# Interpolation rule and disproportionation point of an intermediate compound

**Premises and conventions.** M, MX$_m$ and MX$_n$ are pure solids with $0<m<n$. The gas is pure, ideal X$_2$ at pressure $p$, and M is present in the solids alone. Every formula unit contains one M atom, and all energies are per mole of formula units unless a reaction is written out. The molar Gibbs energies $G_0$, $G_m$ and $G_n$ of the solids depend on temperature $T$ alone.

Two atoms of X make one gas molecule, so the chemical potential per mole of X atoms is

$$\mu=\tfrac12\left[\mu^\circ(T)+RT\ln\frac{p}{p^\circ}\right],$$

where $\mu^\circ$ is the standard chemical potential of X$_2$ and $p^\circ$ is the standard pressure. The pressures at which two solids coexist with the gas are called $p_{0m}$ (M/MX$_m$), $p_{0n}$ (M/MX$_n$) and $p_{mn}$ (MX$_m$/MX$_n$).

## Problem 1: Three coexistence pressures

Find the chemical potential of X at which each pair of solids coexists with the gas. Show that each coexistence pressure is a function of temperature alone.

**Solution.** The three reactions are

$$\mathrm{M}+\tfrac m2\mathrm{X_2}\rightleftharpoons \mathrm{MX}_m,\qquad
\mathrm{M}+\tfrac n2\mathrm{X_2}\rightleftharpoons \mathrm{MX}_n,\qquad
\mathrm{MX}_m+\tfrac{n-m}2\mathrm{X_2}\rightleftharpoons \mathrm{MX}_n .$$

At equilibrium the Gibbs energy of reaction is zero. This gives

$$\mu_{0m}=\frac{G_m-G_0}{m},\qquad \mu_{0n}=\frac{G_n-G_0}{n},\qquad \mu_{mn}=\frac{G_n-G_m}{n-m}.$$

The right-hand sides depend on $T$ alone. Inserting the expression for $\mu$ turns each into a pressure, for example

$$\ln\frac{p_{0m}}{p^\circ}=\frac{1}{RT}\left[\frac{2(G_m-G_0)}{m}-\mu^\circ\right].$$

The phase rule agrees: two components and three phases (two solids and the gas) leave $2-3+2=1$ degree of freedom. Each equilibrium is univariant and forms a line in the $(T,p)$ plane.

## Problem 2: The interpolation rule

Two of the lines are known. Find the third.

**Solution.** The step from M to MX$_n$ can be split at MX$_m$:

$$G_n-G_0=(G_m-G_0)+(G_n-G_m).$$

With the results of Problem 1 this becomes

$$n\,\mu_{0n}=m\,\mu_{0m}+(n-m)\,\mu_{mn}.$$

Now insert $\mu=\tfrac12[\mu^\circ+RT\ln(p/p^\circ)]$. The terms in $\mu^\circ$ cancel because $n=m+(n-m)$, and so do the terms in $\ln p^\circ$. What remains is

$$\boxed{\,n\ln p_{0n}=m\ln p_{0m}+(n-m)\ln p_{mn}\,}$$

with all three pressures in the same unit. After division by $n$, the weights $m/n$ and $(n-m)/n$ are positive and add up to 1. Hence $\ln p_{0n}$ lies between the other two logarithms whenever these differ.

## Problem 3: When does the intermediate compound have a stability range?

At fixed $T$ and $p$, find the condition for MX$_m$ to be the stable solid among the three.

**Solution.** The gas is a reservoir of X, and the amount of M is fixed. The stable solid therefore has the lowest value of

$$\Omega_k=G_k-k\mu,\qquad k=0,\,m,\,n .$$

Comparing MX$_m$ with its two neighbours gives

$$\Omega_m-\Omega_0=m(\mu_{0m}-\mu)=-\frac m2RT\ln\frac{p}{p_{0m}},$$

$$\Omega_m-\Omega_n=(n-m)(\mu-\mu_{mn})=-\frac{n-m}2RT\ln\frac{p_{mn}}{p}.$$

Both differences are negative exactly when

$$p_{0m}<p<p_{mn}.$$

Such a pressure exists if and only if $p_{0m}<p_{mn}$. If $p_{0m}>p_{mn}$, at least one neighbour has a lower $\Omega$ at every pressure, and MX$_m$ is unstable throughout.

## Problem 4: The disproportionation point

Relate the stability condition to the reaction

$$n\,\mathrm{MX}_m\rightarrow (n-m)\,\mathrm{M}+m\,\mathrm{MX}_n ,$$

and show where the three lines meet.

**Solution.** The reaction conserves M and X and involves no gas. Its Gibbs energy, for the reaction as written, is

$$\Delta G_d=(n-m)G_0+mG_n-nG_m=m(G_n-G_m)-(n-m)(G_m-G_0).$$

Problem 1 turns this into

$$\Delta G_d=m(n-m)(\mu_{mn}-\mu_{0m})=\frac{m(n-m)}2RT\ln\frac{p_{mn}}{p_{0m}} .$$

Thus $p_{0m}<p_{mn}$ means the same as $\Delta G_d>0$: the compound has a stability range exactly when its disproportionation would raise the Gibbs energy.

At a temperature $T_d$ where $\Delta G_d=0$, the pressures $p_{0m}$ and $p_{mn}$ are equal. The interpolation rule then makes $p_{0n}$ equal to them too, so all three lines meet. Three solids and the gas coexist there, and the phase rule gives $2-4+2=0$ degrees of freedom: the point is invariant.

Let the reaction enthalpy $\Delta H_d$ and entropy $\Delta S_d$ be independent of temperature, nonzero and of equal sign. Then

$$T_d=\frac{\Delta H_d}{\Delta S_d},\qquad \Delta G_d=\Delta S_d\,(T_d-T).$$

For $\Delta S_d<0$ the compound has a stability range above $T_d$; for $\Delta S_d>0$ it has one below $T_d$.

The M/MX$_n$ line changes its status at this point. On that line $\mu=\mu_{0n}$ and $\Omega_0=\Omega_n$, and

$$\Omega_m-\Omega_0=G_m-G_0-\frac mn(G_n-G_0)=-\frac{\Delta G_d}{n}.$$

Where $\Delta G_d>0$, MX$_m$ lies below both coexisting solids, and the M/MX$_n$ line is metastable. Where $\Delta G_d<0$, MX$_m$ lies above them, and M changes directly into MX$_n$ at $p_{0n}$.

## Problem 5: Cr, Cr₂N and CrN under N₂

Apply the results to a model of the chromium nitrides. Find the disproportionation temperature, the three N$_2$ pressures at 600 K and 1200 K, and the stable solid at 1200 K under 1500 Pa of N$_2$.

The model uses temperature-independent enthalpies and entropies of reaction, per mole of Cr. All four values are assumed, so the results belong to the model:

| Reaction | Assumed $\Delta H$ (kJ/mol) | Assumed $\Delta S$ (J/(mol K)) |
|---|---:|---:|
| 1: Cr + ¼ N₂ → CrN$_{1/2}$ | −60 | −40 |
| 2: Cr + ½ N₂ → CrN | −124 | −85 |

The standard pressure is 100 kPa.

**Solution.** Per Cr atom, Cr$_2$N is CrN$_{1/2}$. Hence $m=\tfrac12$ and $n=1$, and the interpolation rule becomes

$$p_{\mathrm{Cr/CrN}}=\sqrt{p_{\mathrm{Cr/Cr_2N}}\;p_{\mathrm{Cr_2N/CrN}}}\,.$$

*Disproportionation temperature.* For $\mathrm{CrN_{1/2}}\rightarrow\tfrac12\mathrm{Cr}+\tfrac12\mathrm{CrN}$, reactions 1 and 2 combine to

$$\Delta H_d=\tfrac12\Delta H_2-\Delta H_1,\qquad \Delta S_d=\tfrac12\Delta S_2-\Delta S_1 .$$

The values are −2 kJ/mol and −2.50 J/(mol K), which give $T_d$ = 800 K. Since $\Delta S_d<0$, the model's Cr$_2$N has a stability range above this temperature and disproportionates into Cr and CrN below it.

*Pressures.* With $\Delta G_i=\Delta H_i-T\Delta S_i$, the three lines are

$$\ln\frac{p_{\mathrm{Cr/Cr_2N}}}{p^\circ}=\frac{4\Delta G_1}{RT},\qquad
\ln\frac{p_{\mathrm{Cr/CrN}}}{p^\circ}=\frac{2\Delta G_2}{RT},\qquad
\ln\frac{p_{\mathrm{Cr_2N/CrN}}}{p^\circ}=\frac{4(\Delta G_2-\Delta G_1)}{RT}.$$

| $T$ (K) | Cr/Cr₂N (Pa) | Cr/CrN (Pa) | Cr₂N/CrN (Pa) |
|---:|---:|---:|---:|
| 600 | 2.91 × 10⁻⁸ | 1.95 × 10⁻⁸ | 1.31 × 10⁻⁸ |
| 800 | 0.00487 | 0.00487 | 0.00487 |
| 1200 | 814 | 1220 | 1820 |

In the middle row the three pressures coincide: this is the invariant point. In the first row the order is reversed relative to the last. At 600 K, raising the N$_2$ pressure therefore takes Cr directly to CrN, at the Cr/CrN pressure.

At which temperatures is there a pressure range for stable Cr$_2$N? The plot shows the three coexistence pressures, each divided by the Cr/CrN pressure at the same temperature, with the reaction enthalpies and entropies fixed at their assumed values. The curves cross at $T_d$ = 800 K: above it Cr$_2$N is stable between the two outer curves, and below it their order is reversed and no such range exists.

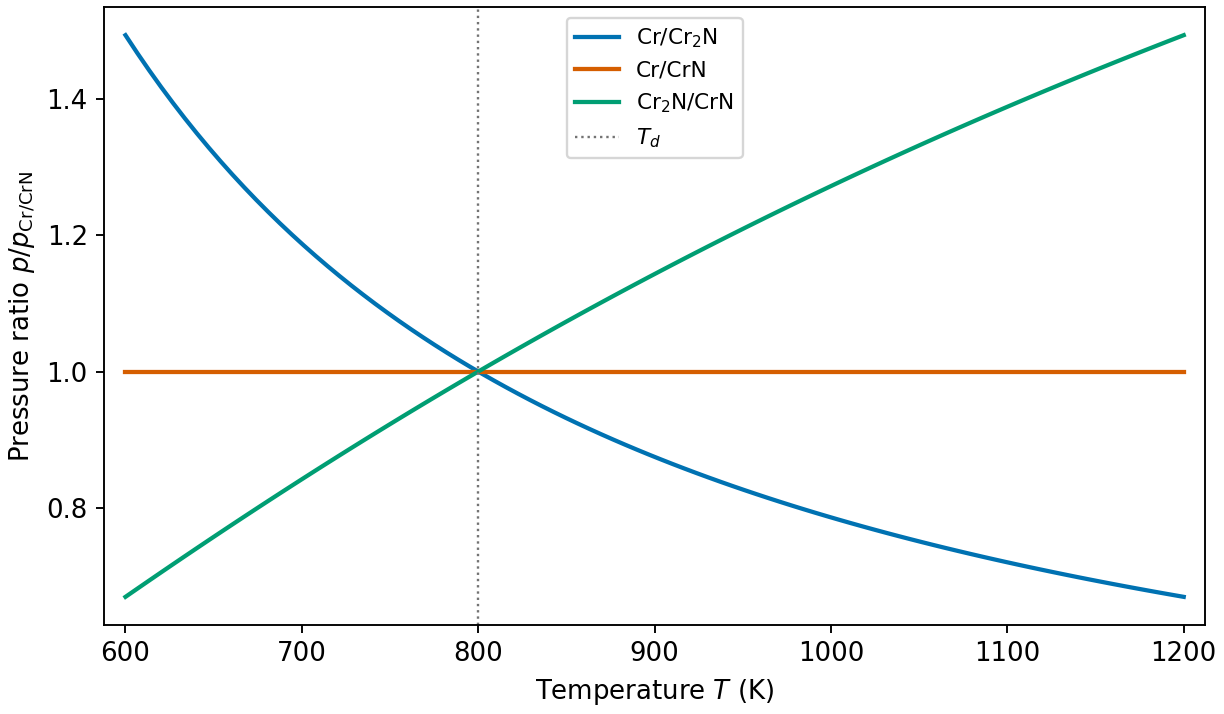

*Stable solid.* At 1200 K the given pressure of 1500 Pa lies between the Cr/Cr$_2$N and Cr$_2$N/CrN pressures, so Cr$_2$N is stable. By the formulas of Problem 3, its $\Omega$ per mole of Cr lies 1.52 kJ/mol below that of Cr and 0.475 kJ/mol below that of CrN.

The same pressure also exceeds the Cr/CrN value. A comparison of Cr with CrN alone would therefore select CrN, although Cr$_2$N has the lower $\Omega$. At this temperature the Cr/CrN line is metastable, and the boundary for forming CrN is the Cr$_2$N/CrN line.